# Soret separation in a closed nonisothermal gas

A binary ideal-gas mixture fills a closed cell between a cold wall at $z=0$, temperature $T_c$, and a hot wall at $z=L$, temperature $T_h>T_c$. The side walls are impermeable and the fields depend on $z$ alone. The pressure $p$ is uniform, no external force enters the diffusion law, and the gas neither reacts, condenses nor deposits. These premises hold throughout.

The mole fractions are $x_1$ and $x_2=1-x_1$, the total molar concentration is $c$, and the binary diffusion coefficient is $D>0$. The molar flux of species 1 relative to the molar-average velocity is

$$
J_1=-cD\left(\frac{dx_1}{dz}+\alpha\,x_1x_2\,\frac{d\ln T}{dz}\right).
$$

This law defines the thermal diffusion factor $\alpha$ and its sign. In a mixture of uniform composition the first term vanishes, and for $\alpha>0$ the second drives species 1 down the temperature gradient, to the cold side. Except in Problem 3, $\alpha$ is a constant, independent of temperature and composition.

## Problem 1: The stationary state has no diffusive flux

Let $N_1$ and $N_2$ be the molar fluxes relative to the walls. Show that $J_1=0$ everywhere in the stationary state, and find the differential equation for $x_1$. Show also how $\alpha$ changes when the two species exchange labels.

### Solution

Without reactions, conservation of each species reads

$$
\frac{\partial (c x_i)}{\partial t}+\frac{\partial N_i}{\partial z}=0 ,\qquad i=1,2.
$$

In the stationary state the time derivative is zero, so each $N_i$ is independent of $z$. Both vanish at the impermeable wall $z=0$, hence both vanish everywhere. The diffusive flux is the wall-frame flux minus the part carried by the molar-average motion:

$$
J_1=N_1-x_1(N_1+N_2)=0 .
$$

Since $cD>0$, the bracket in the flux law must vanish:

$$
\frac{dx_1}{dz}=-\alpha\,x_1(1-x_1)\,\frac{d\ln T}{dz}.
$$

For $\alpha>0$ and $0<x_1<1$ the mole fraction of species 1 falls towards the hot wall. The stationary state is a balance of two opposed tendencies: thermal diffusion sends species 1 to the cold side, and the composition gradient sends it back. The coefficient $D$ multiplies both and drops out.

For the exchange of labels, the definition of the diffusive fluxes gives $J_1+J_2=0$. With $dx_1/dz=-dx_2/dz$,

$$
J_2=-J_1=-cD\left(\frac{dx_2}{dz}-\alpha\,x_1x_2\,\frac{d\ln T}{dz}\right).
$$

This has the form of the original law with $\alpha$ replaced by $-\alpha$. A value of $\alpha$ therefore has a meaning once species 1 has been named.

## Problem 2: The law for the two walls

Define the odds of species 1 as $r=x_1/(1-x_1)$. Rewrite the flux in terms of $r$ and $T$, and find the relation between the odds at the two walls. Then convert it to a relation between the mole fractions.

### Solution

The derivative of the logarithm of the odds is

$$
\frac{d\ln r}{dz}=\left(\frac1{x_1}+\frac1{1-x_1}\right)\frac{dx_1}{dz}
=\frac{1}{x_1(1-x_1)}\frac{dx_1}{dz}.
$$

Taking the factor $x_1x_2$ out of the flux law gives

$$
J_1=-cD\,x_1x_2\,\frac{d}{dz}\left(\ln r+\alpha\ln T\right)
=-cD\,x_1x_2\,\frac{d}{dz}\ln\left(r\,T^{\alpha}\right).
$$

For $0<x_1<1$, zero flux means that $rT^\alpha$ is uniform. Equating its values at the walls gives the separation law:

$$
\boxed{\;
\frac{[x_1/(1-x_1)]_h}{[x_1/(1-x_1)]_c}
=\left(\frac{T_c}{T_h}\right)^{\alpha}\;}
$$

The shape of $T(z)$ does not appear. The wall temperatures fix the ratio of the odds, whatever the course of the temperature between them.

It is convenient to write

$$
\lambda=\alpha\ln\frac{T_h}{T_c},\qquad r_h=r_c\,e^{-\lambda}.
$$

To return to mole fractions, use $x_h=r_h/(1+r_h)$ and $r_c=x_c/(1-x_c)$, where $x_c$ and $x_h$ are the values of $x_1$ at the walls:

$$
x_h=\frac{e^{-\lambda}x_c}{1-x_c+e^{-\lambda}x_c}.
$$

Multiplying by the denominator and dividing by $x_c$ leads to

$$
\frac{x_h}{x_c}=e^{-\lambda}+\left(1-e^{-\lambda}\right)x_h .
$$

For $\lambda>0$ the ratio of mole fractions thus lies between $e^{-\lambda}$ and 1. It tends to $e^{-\lambda}$ when species 1 is dilute, $x_h\to0$, and to 1 when species 1 is nearly pure, $x_h\to1$.

## Problem 3: Which temperature belongs to $\alpha$?

Suppose for this problem that $\alpha$ depends on temperature as $\alpha(T)=A-B/T$, with constants $A$ and $B$. Find the constant value $\bar\alpha$ that gives the same ratio of odds between the walls, and the temperature $T_*$ at which $\alpha(T_*)=\bar\alpha$. Compare $T_*$ with the geometric mean of the wall temperatures.

### Solution

The zero-flux condition is local, so it holds with the local value of $\alpha$:

$$
d\ln r=-\alpha(T)\,\frac{dT}{T}.
$$

Integration from the cold to the hot wall, and comparison with the law for constant $\alpha$, give

$$
\bar\alpha=\frac{1}{\ln(T_h/T_c)}\int_{T_c}^{T_h}\alpha(T)\,\frac{dT}{T}.
$$

The proper average is thus uniform in $\ln T$. For the assumed form,

$$
\int_{T_c}^{T_h}\left(\frac{A}{T}-\frac{B}{T^2}\right)dT
=A\ln\frac{T_h}{T_c}-B\left(\frac1{T_c}-\frac1{T_h}\right).
$$

Division by $\ln(T_h/T_c)$ gives $\bar\alpha=A-B/T_*$ with

$$
T_*=\frac{T_cT_h}{T_h-T_c}\,\ln\frac{T_h}{T_c}.
$$

This temperature contains neither $A$ nor $B$. For the comparison set $G=\sqrt{T_cT_h}$ and $u=\tfrac12\ln(T_h/T_c)$. Then $T_h-T_c=2G\sinh u$, and

$$
T_*=G\,\frac{u}{\sinh u}<G ,
$$

because $\sinh u>u$ for $u>0$. The geometric mean is itself below the arithmetic mean for unequal temperatures. Evaluating this $\alpha(T)$ at the arithmetic mean would therefore give the wrong separation whenever $B\neq0$.

## Problem 4: The largest difference in mole fraction

The wall temperatures and $\alpha>0$ are fixed, while the composition may be chosen freely. Find the largest possible value of $\Delta=x_c-x_h$ and the compositions at which it occurs. Find also $\Delta$ to first order in $\lambda$.

### Solution

Let $w=\sqrt{r_cr_h}$ be the geometric mean of the wall odds. The separation law then reads $r_c=we^{\lambda/2}$ and $r_h=we^{-\lambda/2}$. Hence

$$
\Delta=\frac{r_c}{1+r_c}-\frac{r_h}{1+r_h}
=\frac{r_c-r_h}{(1+r_c)(1+r_h)} .
$$

The numerator is $2w\sinh(\lambda/2)$, and the denominator is $1+2w\cosh(\lambda/2)+w^2$. Dividing both by $w$ gives

$$
\Delta=\frac{2\sinh(\lambda/2)}{w+1/w+2\cosh(\lambda/2)} .
$$

For positive $w$ the sum $w+1/w$ has its minimum, 2, at $w=1$. The largest difference is therefore

$$
\Delta_{\max}=\frac{\sinh(\lambda/2)}{1+\cosh(\lambda/2)}=\tanh\frac{\lambda}{4}.
$$

At this maximum the wall compositions lie symmetrically about one half:

$$
x_c=\frac{1}{1+e^{-\lambda/2}},\qquad x_h=1-x_c .
$$

For small $\lambda$ at fixed $w$, the numerator becomes $\lambda$ and the denominator $(1+w)^2/w$. With $x=w/(1+w)$ this is

$$
\Delta= x(1-x)\,\lambda+O(\lambda^2).
$$

The odds ratio is independent of the filling, but the difference in mole fraction carries the factor $x(1-x)$ and vanishes for either pure gas.

## Problem 5: The filling fixes both compositions

The separation law gives a ratio, not the two wall compositions. A closed cell supplies the missing condition, since the amount of each species is conserved. Let $\bar x$ be the overall mole fraction of species 1, that is, its total amount divided by the total amount of gas. Take a linear temperature profile and find $r_c$ and $r_h$ for $0<\bar x<1$ and $\alpha\neq0$.

### Solution

At uniform pressure the ideal-gas law gives $c\propto1/T$. The conserved average is weighted by amount rather than by volume:

$$
\bar x=\frac{\int_0^L c\,x_1\,dz}{\int_0^L c\,dz}
=\frac{\int_0^L x_1\,dz/T}{\int_0^L dz/T}.
$$

For the linear profile $T=T_c+(T_h-T_c)z/L$, $dz$ is proportional to $dT$, so

$$
\bar x=\frac{1}{\ln(T_h/T_c)}\int_{T_c}^{T_h}x_1\,\frac{dT}{T}.
$$

Set $s=\alpha\ln(T/T_c)$, which runs from 0 to $\lambda$. The local odds are $r_ce^{-s}$, and

$$
\bar x=\frac1\lambda\int_0^\lambda\frac{r_ce^{-s}}{1+r_ce^{-s}}\,ds
=\frac1\lambda\ln\frac{1+r_c}{1+r_ce^{-\lambda}} .
$$

Exponentiation makes the condition linear in $r_c$:

$$
e^{\bar x\lambda}\left(1+r_ce^{-\lambda}\right)=1+r_c .
$$

Collecting the terms in $r_c$ gives

$$
r_c=\frac{e^{\bar x\lambda}-1}{1-e^{-(1-\bar x)\lambda}},\qquad r_h=r_ce^{-\lambda}.
$$

Numerator and denominator have the same sign for either sign of $\lambda$, so the odds are positive. As $\lambda\to0$ the expression tends to $\bar x/(1-\bar x)$, the odds of the unseparated mixture.

## Problem 6: Titanium tetrachloride in nitrogen

A closed cell holds $\mathrm{TiCl_4}$, species 1, in $\mathrm{N_2}$, species 2, with an overall mole fraction $\bar x=$ 0.1. The lower wall is at 400 K and the upper wall at 1000 K, with a linear profile between them. The thermal diffusion factor is an assumed model parameter, $\alpha=$ 0.3. The molecular masses are 189.667 amu for $\mathrm{TiCl_4}$ and 28.014 amu for $\mathrm{N_2}$.

Find the composition at both walls, the temperature at which the local composition equals the overall one, and the density ratio between the walls. Compare the difference in mole fraction with its largest possible value.

### Solution

**Ratio of the odds.** The parameter of Problem 2 is $\lambda=\alpha\ln(T_h/T_c)=$ 0.275. The separation law gives

$$
\frac{[x_1/(1-x_1)]_h}{[x_1/(1-x_1)]_c}=\left(\frac{T_c}{T_h}\right)^\alpha=e^{-\lambda},
$$

which equals 0.760. The odds of finding $\mathrm{TiCl_4}$ are lower at the hot wall by this factor.

**Wall compositions.** Problem 5 gives $r_c=$ 0.127 and $r_h=$ 0.0966. The mole fractions follow from $x=r/(1+r)$: $x_c=$ 0.113 at the cold wall and $x_h=$ 0.0881 at the hot wall. Their ratio $x_h/x_c$ is 0.781, which lies between $e^{-\lambda}$ and 1 as Problem 2 requires.

**Profile.** At any height the odds are $r_c(T_c/T)^\alpha$. The molar concentration of $\mathrm{TiCl_4}$ is $c_1=cx_1\propto x_1/T$, so it falls for two reasons: the gas expands, and its composition changes.

| $z/L$ | $T$ (K) | $x_1$ | $c_1/c_1(0)$ |
|---|---|---|---|
| 0 | 400 | 0.113 | 1 |
| 1/3 | 600 | 0.101 | 0.598 |
| 2/3 | 800 | 0.0936 | 0.415 |
| 1 | 1000 | 0.0881 | 0.312 |

With uniform composition the last entry would be $T_c/T_h=$ 0.400. Thermal diffusion multiplies that value by $x_h/x_c$.

**Crossover.** The local composition equals the overall one where $r_c(T_c/T)^\alpha=\bar x/(1-\bar x)$, hence at

$$
T_\times=T_c\left[\frac{r_c(1-\bar x)}{\bar x}\right]^{1/\alpha}.
$$

This is 627 K, reached at $z/L=$ 0.379. Below this height the gas is enriched in $\mathrm{TiCl_4}$, and above it the gas is depleted.

**Difference in mole fraction.** The cell produces $x_c-x_h=$ 0.0247. For the same walls and the same $\alpha$, Problem 4 gives the upper bound $\tanh(\lambda/4)=$ 0.0686. The bound belongs to a mixture whose wall compositions lie symmetrically about one half, and the present filling is more dilute.

The difference in mole fraction rises from near zero for an almost pure gas to the bound at $\bar x=1/2$, and the present filling lies well to the dilute side of this maximum. The curve shows $x_c-x_h$ against the overall mole fraction $\bar x$, with the walls held at 400 K and 1000 K and $\alpha=$ 0.3.

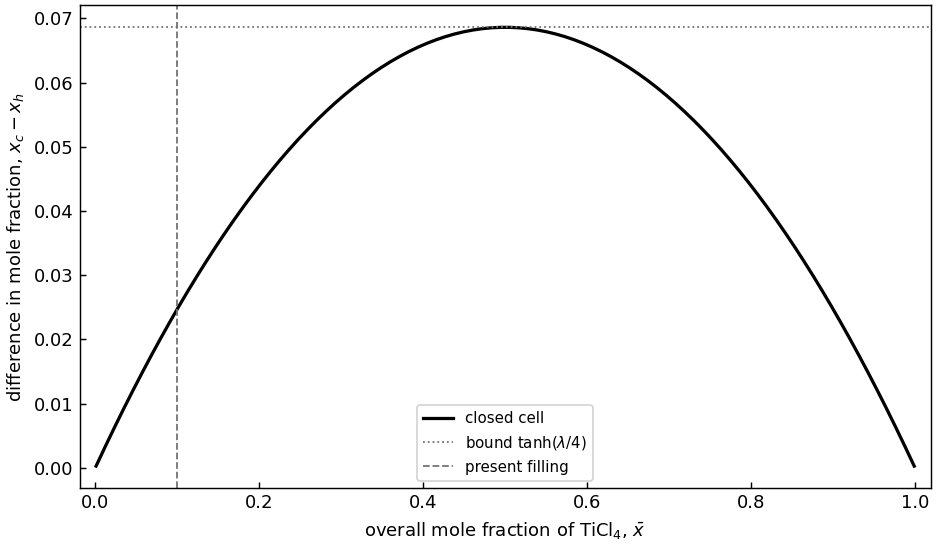

**Density.** With molecular masses $M_1$ and $M_2$, the mass density of the ideal gas is

$$
\rho=\frac{p}{k_BT}\left[M_2+x_1(M_1-M_2)\right].
$$

Here $M_1>M_2$, and $x_1$ decreases with temperature, so both factors decrease from the lower wall to the upper one. The density ratio of bottom to top is 2.74. The denser gas lies below, and the composition gradient strengthens the stratification set up by the temperature.

**Meaning of the assumed factor.** If $\alpha$ had the form $A-B/T$ of Problem 3, the same ratio of odds would follow when $\alpha$ took the assumed value at $T_*=$ 611 K. The arithmetic mean of the wall temperatures is 700 K. The compositions found here are those of the model with constant $\alpha$. Reversing the sign of $\alpha$ would replace the ratio of odds by its reciprocal, 1.32, and $\mathrm{TiCl_4}$ would collect at the hot wall.